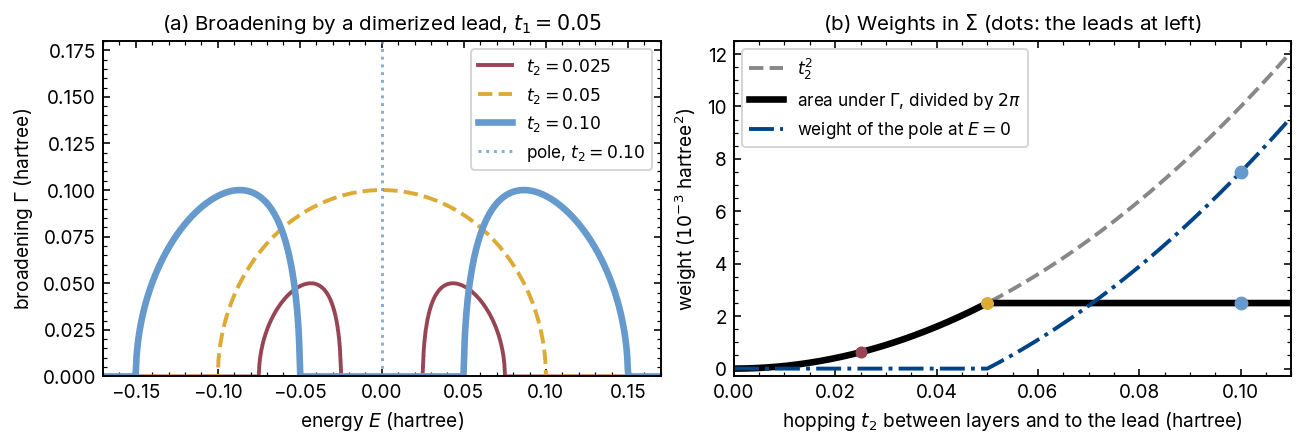

Many expect the whole coupling between a level and a lead to show up as broadening. The self-energy seems to say so: $\Sigma=t_2^2\,g$, where $g$ is the Green function of the detached lead's end site, whose spectral weight is always one. Test this on a tight-binding chain of two-site layers, with hopping $t_1$ inside a layer and $t_2$ both between layers and to the attached site. Raising $t_2$ thus changes the lead as well as the contact.

In panel (a), doubling $t_2$ from the dark red curve to the yellow one quadruples the area under $\Gamma=-2\,\mathrm{Im}\,\Sigma$, as $t_2^2$ demands. Double it again and compare the yellow arch with the two light blue lobes: same height, same total width along the energy axis. The black line in panel (b) confirms that the area has stopped growing.

The missing weight sits in a pole of $\Sigma$ at $E=0$. Once $t_2>t_1$, the detached lead has a bound state at its end, with amplitude changing by $-t_1/t_2$ from layer to layer. For $t_2=0.10$ hartree, its probability on the end site is $1-(1/2)^2=3/4$. Check this against the upper light blue dot, divided by the height of the dashed grey curve above it.

The lead's own structure sets this share; the contact bond merely scales both parts.